# Reading the tunnelling strength off an order curve

Two model ferroelectrics, solved in mean field. Each proton in a hydrogen bond has two sites; $m_z$ measures how fully the protons follow the ordered pattern. The crystals share the coupling $J_0$ but differ in the tunnelling energy $\Gamma$. Temperature is $t=k_BT$.

Along the vertical dotted line in (a), B has lost far more order since $t=0$ than A: about 0.32 against 0.17. Yet one grey curve gives the pseudospin length $L$ for both. How can equal shortening cost them so differently?

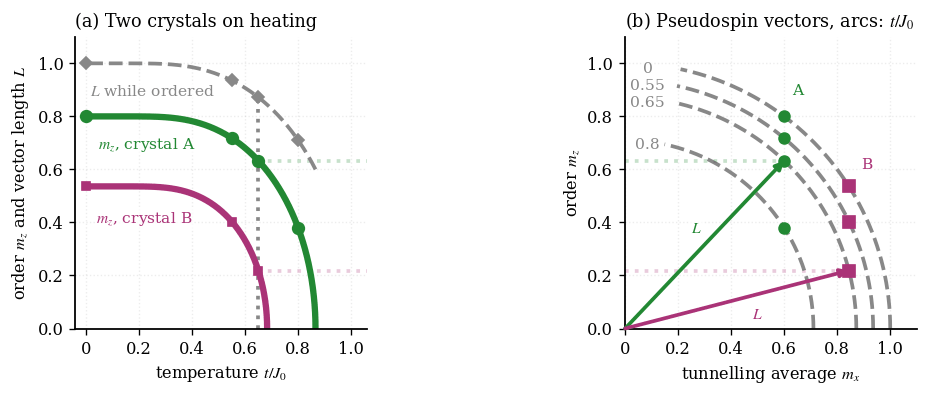

Idea: only the vertical component shrinks. In the ordered state each pseudospin points along its effective field $(\Gamma, J_0m_z)$, so $m_x/m_z=\Gamma/(J_0m_z)$. The order cancels, leaving $m_x=\Gamma/J_0$ at every temperature. That would explain the upright columns of markers in (b). Then

$$m_z^2=L^2-(\Gamma/J_0)^2,$$

and the two crystals should lose the same amount of $m_z^2$, though not of $m_z$. Quick sum, from $t=0$ to the dotted line:

- A: $0.80^2-0.63^2\approx0.24$
- B: $0.54^2-0.22^2\approx0.24$

It holds. So $\Gamma$ can be recovered from an order curve. At $t=0$, $L=1$, and B's starting height gives

$$\Gamma/J_0=\sqrt{1-0.54^2}\approx0.84.$$

The other end of the curve offers a second reading. Where $m_z$ vanishes, $L$ itself equals $\Gamma/J_0$. I go to the foot of the magenta curve in (a), then straight up to the grey one: the height there agrees with the square root, within what my eye can resolve. For A, the same climb from the green foot reaches the very end of the grey curve, and that height is where the green column stands on the horizontal axis of (b).

Caution before trying this on data: mean field ignores correlations between bonds, which lower the Curie temperature, so in a real crystal the two readings need not agree.